**Conventions.** $H$ is a real symmetric tridiagonal matrix in the orthonormal states $|0\rangle,\dots,|N\rangle$, with diagonal elements $a_n$ and couplings $b_n=\langle n-1|H|n\rangle\neq0$. $H_n$ is the block of $H$ on the states $n,\dots,N$, and

$$g_n(E)=\langle n|(E-H_n)^{-1}|n\rangle,\qquad G_{00}=g_0 .$$

Each comment below is pinned to one line of the derivation of

$$G_{00}(E)=\cfrac{1}{E-a_0-\cfrac{b_1^2}{E-a_1-\cfrac{b_2^2}{E-a_2-\cdots}}}\,.$$

## Comment 1, at "eliminate all states but the first"

**Problem.** Show that $G_{00}=1/(E-a_0-b_1^2g_1)$ when $E$ is an eigenvalue of neither $H$ nor $H_1$. Is $g_1$ the element $G_{11}$ of the full resolvent?

**Solution.** Let $G_{Q0}$ be the column of elements $G_{n0}$ with $n\ge1$, and let $v=(b_1,0,\dots,0)^T$. The first column of $(E-H)G=1$ reads

$$(E-a_0)G_{00}-v^TG_{Q0}=1,\qquad (E-H_1)G_{Q0}=v\,G_{00}.$$

The second equation gives $G_{Q0}=(E-H_1)^{-1}v\,G_{00}$. Put into the first, it leaves $v^T(E-H_1)^{-1}v=b_1^2g_1$, because $v$ has one nonzero entry. Hence

$$(E-a_0-b_1^2g_1)\,G_{00}=1 .$$

The element $g_1$ belongs to the chain from which state 0 has been removed. It differs from $G_{11}$: for two states with $a_0=a_1=0$, $g_1=1/E$ but $G_{11}=E/(E^2-b_1^2)$. Using $G_{11}$ would count the return through state 0 twice.

## Comment 2, at "and so on down the chain"

**Problem.** Derive the recursion for all $g_n$, and decide what happens when an inner denominator vanishes.

**Solution.** Let $D_n=\det(E-H_n)$, with $D_{N+1}=1$ and $D_{N+2}=0$. Cramer's rule gives $g_n=D_{n+1}/D_n$. Expansion of the determinant along its first row gives

$$D_n=(E-a_n)D_{n+1}-b_{n+1}^2D_{n+2}.$$

Division by $D_{n+1}$ yields

$$\frac1{g_n}=E-a_n-b_{n+1}^2\,g_{n+1},\qquad g_N=\frac1{E-a_N},$$

which is the continued fraction.

Two neighbouring determinants cannot vanish together. If $D_n=D_{n+1}=0$, the recursion with $b_{n+1}\ne0$ forces $D_{n+2}=0$, and so on down to $D_{N+1}=0$, which contradicts $D_{N+1}=1$. So if $D_{n+1}=0$ at some $E$, then $D_n\neq0$. There $g_{n+1}$ has a pole, $g_n=0$, and for $n\ge1$ the next level up is $g_{n-1}=1/(E-a_{n-1})$ if $E\ne a_{n-1}$. An inner pole is therefore a removable defect of the notation: the ratio $D_1/D_0$ stays defined wherever $D_0\neq0$.

## Comment 3, at "the poles are the energies"

**Problem.** Let $\Sigma(E)=b_1^2g_1(E)$. Show that every eigenvalue solves the Brillouin–Wigner equation $E=a_0+\Sigma(E)$, find the weight of $|0\rangle$ in the eigenvector, and locate the ground state.

**Solution.** Eigenvalues are the zeros of $D_0$. By Comment 2, $D_1\neq0$ there, so $G_{00}=D_1/D_0$ has a pole at each of them and none is lost. At that energy $\Sigma$ is finite, and the denominator $E-a_0-\Sigma(E)$ vanishes.

Near an eigenvalue $E_k$ the denominator is $(E-E_k)[1-\Sigma'(E_k)]$ to first order. The spectral sum $G_{00}=\sum_k|\langle0|k\rangle|^2/(E-E_k)$ has the residue $|\langle0|k\rangle|^2$, so

$$|\langle 0|k\rangle|^2=\frac1{1-\Sigma'(E_k)} .$$

With the eigenvalues $\lambda_m$ and eigenvectors $|m\rangle$ of $H_1$,

$$\Sigma'(E)=-b_1^2\sum_m\frac{|\langle1|m\rangle|^2}{(E-\lambda_m)^2}<0 .$$

The function $f(E)=E-a_0-\Sigma(E)$ thus rises between poles. Below the lowest $\lambda_m$ it runs from $-\infty$ to $+\infty$ and has one zero. All other zeros lie higher, so this one is the ground state.

## Comment 4, at "$n$ levels fix the moments up to order $2n$"

**Problem.** Let $\mu_k=\langle0|H^k|0\rangle$. Count $n$ levels as the set $a_0,\dots,a_{n-1}$ and $b_1,\dots,b_n$. Show that this set is equivalent to $\mu_1,\dots,\mu_{2n}$. What does a cut at $b_n=0$ lose?

**Solution.** For $|E|>\lVert H\rVert$, $G_{00}=\sum_k\mu_k/E^{k+1}$. The moment $\mu_k$ is a sum over walks of $k$ steps from site 0 back to site 0. A move between sites $j-1$ and $j$ contributes $b_j$, and a rest at $j$ contributes $a_j$.

A walk that reaches site $n$ and returns needs at least $2n$ steps. With exactly $2n$ it goes straight up and down and contributes $b_1^2\cdots b_n^2$. A rest at site $n$ costs one step more, so $a_n$ first enters in $\mu_{2n+1}$, with the factor $b_1^2\cdots b_n^2$. Hence the $n$ levels determine all moments through $\mu_{2n}$.

Conversely, $\mu_{2k-1}$ is linear in $a_{k-1}$ and $\mu_{2k}$ is linear in $b_k^2$, both with the nonzero factor $b_1^2\cdots b_{k-1}^2$ (equal to 1 for $k=1$). The moments therefore return the coefficients one after another, $b_k$ up to its sign. For $n=2$,

$$\mu_4=(a_0^2+b_1^2)^2+b_1^2(a_0+a_1)^2+b_1^2b_2^2 ,$$

without $a_2$.

Setting $b_n=0$ removes the last walk: the fraction then ends with $a_{n-1}$, and its $\mu_{2n}$ is too small by $b_1^2\cdots b_n^2$. Keeping $b_n$ and closing with any tail $g_n=1/E+O(1/E^2)$ keeps $\mu_{2n}$ correct.

## Comment 5, at "solve the quadratic for the tail"

**Problem.** From site $m$ on, let the infinite chain have $a_n=a$ and couplings $b>0$. Find $g_m=t(E)$ and justify the choice of root.

**Solution.** Put $x=E-a$. Removing one site leaves the same tail, so $t=1/(x-b^2t)$, or $b^2t^2-xt+1=0$. This has two roots, and the finite chain decides between them.

For $L$ sites the determinant obeys $d_L=x\,d_{L-1}-b^2d_{L-2}$ with $d_0=1$, $d_1=x$. Writing $x=2b\cosh\kappa$ gives $d_L=b^L\sinh[(L+1)\kappa]/\sinh\kappa$, and so

$$g^{(L)}=\frac{d_{L-1}}{d_L}=\frac{\sinh L\kappa}{b\,\sinh (L+1)\kappa}.$$

If $x$ lies off the real interval $[-2b,2b]$, one can choose $\operatorname{Re}\kappa>0$. Then $g^{(L)}\to e^{-\kappa}/b$, which is

$$t(E)=\frac{E-a-s(E)}{2b^2},\qquad s(E)=\sqrt{E-a-2b}\,\sqrt{E-a+2b},$$

with principal values of both roots. Indeed $s$ and $2b\sinh\kappa$ have equal squares, are continuous and nonzero off the interval, and both approach $x$ at large $|x|$.

For real $E$ above the band, $s=+\sqrt{(E-a)^2-4b^2}$. Below the band both factors are imaginary and $s=-\sqrt{(E-a)^2-4b^2}$: the sign in the terminator flips. At $x=\pm3b$ this gives $t=\pm(3-\sqrt5)/(2b)$.

Inside the band $\kappa$ is imaginary and $g^{(L)}$ is a ratio of sines without a limit. The terminator is then taken at $E+i0$, where $s=i\sqrt{4b^2-x^2}$, and the spectral density of the tail's end site is

$$-\frac1\pi\operatorname{Im}t(E+i0)=\frac{\sqrt{4b^2-x^2}}{2\pi b^2}.$$

## Comment 6, at "the field couples $J$ to $J+1$"

**Problem.** A rigid linear rotor has the rotational constant $B$ (a wavenumber) and a dipole $p$ in a static field $F$ along the polar axis. With energies in units of $hcB$, $\varepsilon=E/(hcB)$ and $\omega=pF/(hcB)$, its Hamiltonian is $\mathbf J^2-\omega\cos\theta$, where $\mathbf J^2$ has the eigenvalues $J(J+1)$. Find the tridiagonal coefficients at fixed $M\ge0$.

**Solution.** The field conserves $M$, so the chain is $J=M,M+1,\dots$ with $n=J-M$. The recurrence

$$(2J+1)\,u\,P_J^M=(J-M+1)P_{J+1}^M+(J+M)P_{J-1}^M,\qquad u=\cos\theta,$$

shows that $\cos\theta$ couples neighbours alone. The normalisation factors satisfy

$$\frac{N_J^2}{N_{J+1}^2}=\frac{2J+1}{2J+3}\,\frac{J+M+1}{J-M+1}.$$

The matrix element is $c_J=\dfrac{J-M+1}{2J+1}\dfrac{N_J}{N_{J+1}}$, hence

$$c_J^2=\frac{(J+1)^2-M^2}{(2J+1)(2J+3)} .$$

The coefficients are $a_n=J(J+1)$ and $b_{n+1}^2=\omega^2c_J^2$. The negative sign of the coupling $-\omega c_J$ drops out, since the fraction contains squares.

## Comment 7, at "insert the constant tail"

**Problem.** Drop the rotational energy and keep the operator $\cos\theta$ at $M=0$. Find its terminator and test it at $z=1.1$, with two couplings kept.

**Solution.** Since $(2J+1)(2J+3)=4(J+1)^2-1$, $c_J^2\to1/4$ for every fixed $M$. The tail has $a=0$, $b=1/2$, and its band $[-1,1]$ is the range of $\cos\theta$. For $z>1$ the terminator is $t=2\left(z-\sqrt{z^2-1}\right)$.

The state $J=0$ is uniform in $u$, which gives the closed form

$$G_{00}(z)=\frac12\int_{-1}^{1}\frac{du}{z-u}=\frac12\ln\frac{z+1}{z-1}.$$

With $b_1^2=1/3$ and $b_2^2=4/15$ the fraction is $1/\{z-\tfrac13/[z-\tfrac4{15}g_2]\}$. The results are:

| closure | $G_{00}$ |
|---|---|
| cut, $g_2=1/z$ | 1.4059 |
| terminator, $g_2=t$ | 1.5149 |
| closed form | 1.5223 |

The terminator's error is less than a tenth of the cut's. Both closures have the correct $a_2=0$, so by Comment 4 the first wrong moment is $\mu_6$, which contains $b_1^2b_2^2b_3^2$ with $b_3^2=9/35$. The cut replaces $b_3^2$ by 0, the terminator by $1/4$, which misses by $1/140$.

Towards the band edge $z=1$ the cut falls far below the closed form, while the terminator follows it much more closely; away from the edge the three curves draw together. Plotted is $G_{00}(z)$ of $\cos\theta$ at $M=0$, with two couplings kept in both closures, and the vertical line marks the tested value $z=1.1$.

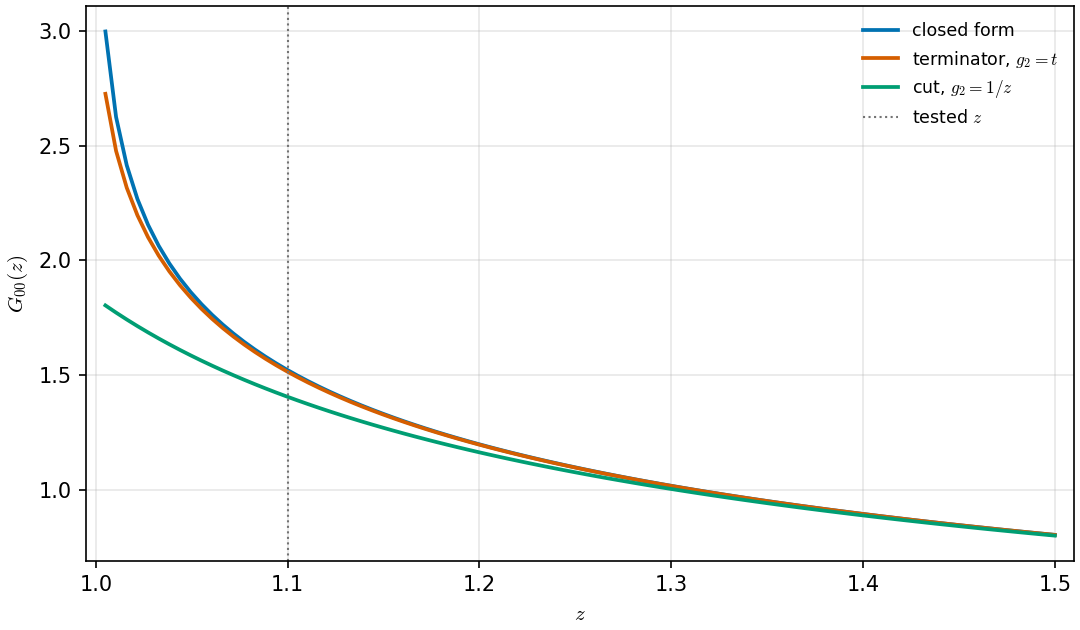

## Comment 8, at "truncate at large $J$"

**Problem.** Restore the rotational energy. Why does the constant terminator no longer apply, and how far can the ground energy $\varepsilon_0$ of the $M=0$ chain lie from the value $\varepsilon_K$ obtained with $J\le K$?

**Solution.** The diagonal elements $J(J+1)$ grow without bound, so no constant $a$ describes the tail. The growth itself closes the fraction.

Because $|\cos\theta|\le1$, the block with $J\ge K+1$ has no eigenvalue below $(K+1)(K+2)-\omega$. For $\varepsilon$ below this value its end element obeys

$$0<-g_{K+1}(\varepsilon)\le\frac1{(K+1)(K+2)-\omega-\varepsilon}.$$

The tail thus lowers the last diagonal element $K(K+1)$ by $\omega^2c_K^2(-g_{K+1})$. The Rayleigh–Ritz principle gives $\varepsilon_0\le\varepsilon_K$, so at $\varepsilon=\varepsilon_0$ this lowering is at most

$$\tau_K=\frac{\omega^2c_K^2}{(K+1)(K+2)-\omega-\varepsilon_K},$$

provided that the denominator is positive. A lower diagonal element cannot raise the lowest eigenvalue. If $\varepsilon_K^-$ is the lowest eigenvalue of the cut matrix with $K(K+1)$ replaced by $K(K+1)-\tau_K$, then

$$\varepsilon_K^-\le\varepsilon_0\le\varepsilon_K,\qquad \varepsilon_K-\varepsilon_K^-\le\tau_K .$$

As $K\to\infty$, $\tau_K\to0$, and the cut fraction converges to $\varepsilon_0$.

## Comment 9, at "apply it to a polar molecule"

**Problem.** Treat a model NaCl rotor, rigid and in its vibrational and electronic ground state, with the assumed rotational constant $B=0.2$ cm⁻¹ and the assumed dipole $p=3 \times 10^{-29}$ C m. The field is $F=2 \times 10^{6}$ V/m. Find the lowest energies for $M=0$ and $M=1$ and the weight of $J=0$ in the ground state. The results are those of the model.

**Solution.** The field parameter is $\omega=pF/(hcB)=15.10$. It exceeds 2, the field-free spacing between $J=0$ and $J=1$ in units of $hcB$; in this sense the field is strong.

For $M=0$, $a_0=0$ and Comment 3 gives

$$\varepsilon=\cfrac{\omega^2/3}{\varepsilon-2-\cfrac{4\omega^2/15}{\varepsilon-6-\cfrac{9\omega^2/35}{\varepsilon-12-\cdots}}}\,.$$

The ground state is the root below the first pole of the right-hand side. Cutting after $J=K$ and adding the bound of Comment 8 gives:

| $K$ | $\varepsilon_K$ | $\varepsilon_K-\varepsilon_K^-$ |
|---|---|---|
| 3 | −10.07682 | 0.092 |
| 5 | −10.11976 | 9.6 × 10⁻⁵ |
| 7 | −10.11982 | 1.6 × 10⁻⁸ |

The last column encloses the model's ground energy from below. With $K=7$, $E/(hc)=-2.0240$ cm⁻¹, measured from the field-free level $J=0$.

For $M=1$ the chain starts at $J=1$ with $a_0=2$, and the couplings begin with $c_1^2=1/5$ and $c_2^2=8/35$:

$$\varepsilon-2=\cfrac{\omega^2/5}{\varepsilon-6-\cfrac{8\omega^2/35}{\varepsilon-12-\cdots}}\,.$$

Its lowest root, again with $J\le7$, is $\varepsilon=-4.5890$. The level lies 1.106 cm⁻¹ above the $M=0$ ground state. The coefficients depend on $M^2$, so $M=-1$ has the same energy.

The derivative of the same fraction supplies the wavefunction weight:

$$|\langle J{=}0|\psi_0\rangle|^2=\frac1{1-\Sigma'(\varepsilon_0)}=0.3460.$$

The remaining 0.6540 of the norm lies in $J\ge1$. One scalar equation has thus delivered the energy and the field-induced mixing, without the full eigenvector.